# Blech critical product of a blocked copper line

**The statement.** A line of length $L$ carries a uniform current density of magnitude $j$. Its ends pass current but no atoms, and it sustains at most a stress difference $\Delta\sigma$ between them. It has a steady state without atomic flux if

$$jL\le (jL)_c=\frac{\Omega\,\Delta\sigma}{e|Z^*|\rho},$$

where $\Omega$ is the atomic volume, $\rho$ the resistivity, $e>0$ the elementary charge and $Z^*<0$ the effective charge number. The comments below follow the statement phrase by phrase, with two cells as the smallest model.

**1. At "stress difference": which end minus which?** Let $x$ run from the cathode end, $x=0$, where electrons enter, to the anode end, $x=L$. The electric field then points along $-x$ with magnitude $\rho j$. Since $Z^*$ is negative, the force on an atom points along $+x$:

$$F=e|Z^*|\rho j .$$

Hydrostatic stress $\sigma$ is counted positive in tension. Atoms leave the cathode end, which becomes more tensile, and arrive at the anode end, which becomes more compressive. The difference that opposes the force is therefore

$$s=\sigma(0)-\sigma(L).$$

**2. At "blocked": the smallest line.** Take a Cu dual-damascene line in SiO₂ whose liners block copper atoms at both ends. Represent it by two stress values, $\sigma_1$ at $x=0$ and $\sigma_2$ at $x=L$. Each value belongs to one half of the line, of volume $V=AL/2$, where $A$ is the cross-section. One link of length $L$ joins the two cells. The sole variable is $n$, the number of atoms moved from cell 1 to cell 2.

The SiO₂ enters as rigid walls: the total strain of each cell stays fixed. The line starts at a uniform stress $\sigma_0$, strains are small, and added atoms would expand a free cell equally along all three axes.

**3. How much stress does one moved atom make?** Removing $n$ atoms from cell 1 removes the relative volume $n\Omega/V$. The rigid walls force the remaining copper to fill the cell, so its elastic volume strain rises by $n\Omega/V$. In cell 2 the sign is reversed:

$$\sigma_1=\sigma_0+\frac{B\Omega n}{V},\qquad \sigma_2=\sigma_0-\frac{B\Omega n}{V},\qquad s=\frac{2B\Omega n}{V}.$$

An equal strain $\varepsilon$ along the three axes of a cubic crystal gives the stress $(C_{11}+2C_{12})\varepsilon$ and the volume strain $3\varepsilon$. Hence $B=(C_{11}+2C_{12})/3$. With $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (compiled room-temperature values, Blaschke), $B=$ 137 GPa.

**4. Where does the product $\Omega\sigma$ come from?** The elastic energy of the two cells is

$$U(n)=\frac{V}{2B}\left(\sigma_1^2+\sigma_2^2\right).$$

Its derivative is

$$\frac{dU}{dn}=\frac{V}{B}\left(\sigma_1\frac{B\Omega}{V}-\sigma_2\frac{B\Omega}{V}\right)=\Omega(\sigma_1-\sigma_2)=\Omega s .$$

Moving one more atom towards the anode thus costs $\Omega s$. This is the difference of the chemical potentials $\mu=\mu_0-\Omega\sigma$ of the two cells, with $\mu_0$ the same in both. The modulus $B$ has cancelled, and so has $\sigma_0$.

**5. The two-cell solution.** The force does the work $FL$ on each atom that crosses the link. Let the free energy of the line depend on $n$ through $U$ alone. The steady state then minimises

$$\Phi(n)=U(n)-nFL .$$

Setting $d\Phi/dn=0$ gives $\Omega s=FL$, and therefore

$$s_\infty=\frac{e|Z^*|\rho\,jL}{\Omega},\qquad n_\infty=\frac{FLV}{2B\Omega^2}.$$

The second derivative, $d^2\Phi/dn^2=2B\Omega^2/V$, is positive, so this is a minimum. The line can hold the state if $s_\infty\le\Delta\sigma$. Solving for $jL$ gives the critical product of the statement, with no factor left over from the use of two cells.

**6. Numbers.** The model line has the assumed parameters $\Omega=$ 0.012 nm³, $|Z^*|=$ 2, $\rho=$ 2.5 × 10⁻⁸ V m/A and $\Delta\sigma=$ 200 MPa. They give a critical product $(jL)_c$ of 3000 A/cm. At the given current density of 10⁶ A/cm² the critical length is 30.0 µm. Two given lengths lie on either side of it:

| Length (µm) | $jL$ (A/cm) | $s$ needed for zero flux (MPa) | Within $\Delta\sigma$? |
|---|---|---|---|
| 20 | 2000 | 134 | yes |
| 50 | 5000 | 334 | no |

Let the shorter line be 100 nm wide and 200 nm thick. Its two-cell steady state has moved $n_\infty=$ 8.13 × 10⁶ atoms. Their volume, spread over the cross-section, is a slab 4.88 nm thick. These results belong to the model, since they rest on the assumed parameters.

**7. Why a product of $j$ and $L$?** The work per atom is $FL=e|Z^*|\,(\rho jL)$, and $\rho jL$ is the voltage drop along the line. The criterion is thus a limit on that voltage drop:

$$\rho jL\le\frac{\Omega\,\Delta\sigma}{e|Z^*|}.$$

For the model line the limit is 7.49 mV. Halving the length and doubling the current density leaves the voltage drop unchanged, and with it the stress difference.

**8. Where has the diffusivity gone?** Let $D$ be the atomic diffusivity, $k$ the Boltzmann constant and $T$ the temperature. With $1/\Omega$ atoms per volume, the linear flux law for the link reads

$$J=\frac{D}{\Omega kT}\,\frac{FL-\Omega s}{L}.$$

The diffusivity multiplies the whole bracket. For $D>0$ the flux vanishes exactly when $\Omega s=FL$, whatever the value of $D$. A fast path and a slow path with the same $\Omega$, $Z^*$ and $\rho$ therefore reach the same final stress difference, at different times.

**9. Does the stress overshoot on the way?** The link moves atoms at the rate $dn/dt=AJ$. With $s=2B\Omega n/V$ and $V=AL/2$,

$$\frac{ds}{dt}=\frac{4B\Omega}{L}J=\frac{4BD}{kTL^2}\,(FL-\Omega s).$$

The uniform start has $s(0)=0$, so

$$s(t)=s_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{L^2}{4\kappa},\qquad \kappa=\frac{BD\Omega}{kT}.$$

The difference rises monotonically towards $s_\infty$ and stays below it. A two-cell line with $s_\infty\le\Delta\sigma$ therefore stays within its limit during the whole build-up.

**10. From two cells to the general statement.** Now take a chain of $N$ links with lengths $a_i$, forces $F_i$ and positive diffusivities $D_i$. In a steady state the stress of the first cell is constant. That cell has one link and a blocked end, so the flux in this link is zero. The second cell then receives nothing from the left, so the flux in its other link is zero too, and so on to the anode. Each link obeys

$$\Omega(\sigma_i-\sigma_{i+1})=F_ia_i .$$

In the sum over all links the inner stresses cancel:

$$\Omega\,[\sigma(0)-\sigma(L)]=\sum_i F_ia_i\ \longrightarrow\ e|Z^*|\int_0^L\rho j\,dx .$$

The arrow denotes the limit of short links with constant $Z^*$. For uniform $\rho$ and $j$ both sides equal the two-cell result for every $N$. If the line changes its width along $x$ at uniform $\rho$, the integral of $j$ replaces the product $jL$.

**11. What do two cells share with the continuous line?** In a uniform continuous line the flux is $J=\frac{D}{\Omega kT}\left(F+\Omega\frac{d\sigma}{dx}\right)$. Zero flux and a conserved number of atoms give the profile

$$\sigma(x)=\sigma_0+s_\infty\left(\frac12-\frac xL\right).$$

The end-to-end difference is the same as in comment 5. The number of atoms that have crossed the midpoint is not:

$$\frac{A}{B\Omega}\int_0^{L/2}s_\infty\left(\frac12-\frac xL\right)dx=\frac{ALs_\infty}{8B\Omega}=\frac{n_\infty}{2}.$$

The two-cell model assigns the full end stress to each half, while the mean excess stress in the left half of the continuous line is $s_\infty/4$. This accounts for the factor 2. For the shorter line the slab that crosses the midpoint is 2.44 nm thick in the continuous model.

The build-up rates differ as well. In a uniform chain with $N$ equal links, let each end cell have half the volume of an inner cell. The patterns $\cos(m\pi i/N)$, with cells $i=0,\dots,N$ and $m=0,\dots,N$, then evolve independently. The slowest one that decays has $m=1$ and the rate

$$\frac{4N^2\kappa}{L^2}\sin^2\frac{\pi}{2N}.$$

It equals $4\kappa/L^2$ for $N=1$, $8\kappa/L^2$ for $N=2$, and tends to $\pi^2\kappa/L^2$ for $N\to\infty$. Expanding the initial departure from the final profile in cosines gives, for the continuous line,

$$s(t)=s_\infty\left[1-\frac{8}{\pi^2}\sum_{m=1,3,5,\dots}\frac{e^{-m^2\pi^2\kappa t/L^2}}{m^2}\right].$$

Every term of the sum decays, so this difference too rises monotonically to $s_\infty$. Two cells reproduce the threshold exactly, but neither the transferred amount nor the time constant.

The curve of the continuous line runs above that of the two cells during the build-up, and both approach the same final value. Plotted is the stress difference $s/s_\infty$ against the scaled time $\kappa t/L^2$, for a uniform initial stress and with the same $\kappa$, $L$ and $s_\infty$ in both models.

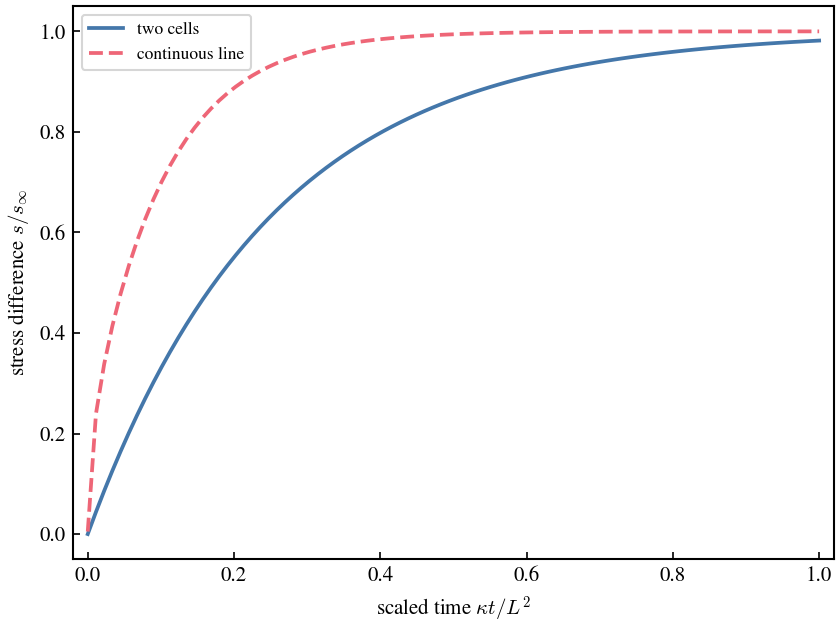

**12. At "sustains at most": what happens above the limit?** Zero flux would need $s=FL/\Omega>\Delta\sigma$, which the line cannot hold. Suppose that both ends yield: a growing void supplies atoms at the cathode, an extrusion takes them up at the anode, and together they hold $s=\Delta\sigma$. With $L$ treated as constant, the flux law of comment 8 gives

$$J=\frac{DF}{\Omega kT}\left[1-\frac{(jL)_c}{jL}\right]>0 .$$

The prefactor is the flux without a stress difference. For the longer line in the table the bracket is 0.401.

If the cathode alone yields, the outcome changes. Let its void hold $\sigma_1$ at a fixed value $\sigma_h$ while the anode stays blocked and bears any compression. The second cell then obeys

$$\frac{d\sigma_2}{dt}=-\frac{2BD}{kTL^2}\left[FL-\Omega(\sigma_h-\sigma_2)\right],$$

so $\sigma_2$ tends to $\sigma_h-FL/\Omega$ and the flux dies out. A void has formed, yet no steady flux remains. In this model a sustained flux requires that the anode yields too.

**13. A limit on the difference or on the tension?** Suppose the cathode end fails at a tension $\sigma_c>\sigma_0$, and the anode sets no limit. From the uniform start the cathode stress rises by half the difference, $\sigma_1-\sigma_0=s/2$. In the shorter line this rise is 66.8 MPa. The condition for an intact cathode becomes

$$jL\le\frac{2\Omega(\sigma_c-\sigma_0)}{e|Z^*|\rho}.$$

It agrees with the original statement if $\Delta\sigma=2(\sigma_c-\sigma_0)$. Inserting the tension margin $\sigma_c-\sigma_0$ itself for $\Delta\sigma$ would halve the permitted product. The initial stress $\sigma_0$, which cancelled from the difference, matters again here: at fixed $\sigma_c$ a larger initial tension lowers the permitted $jL$.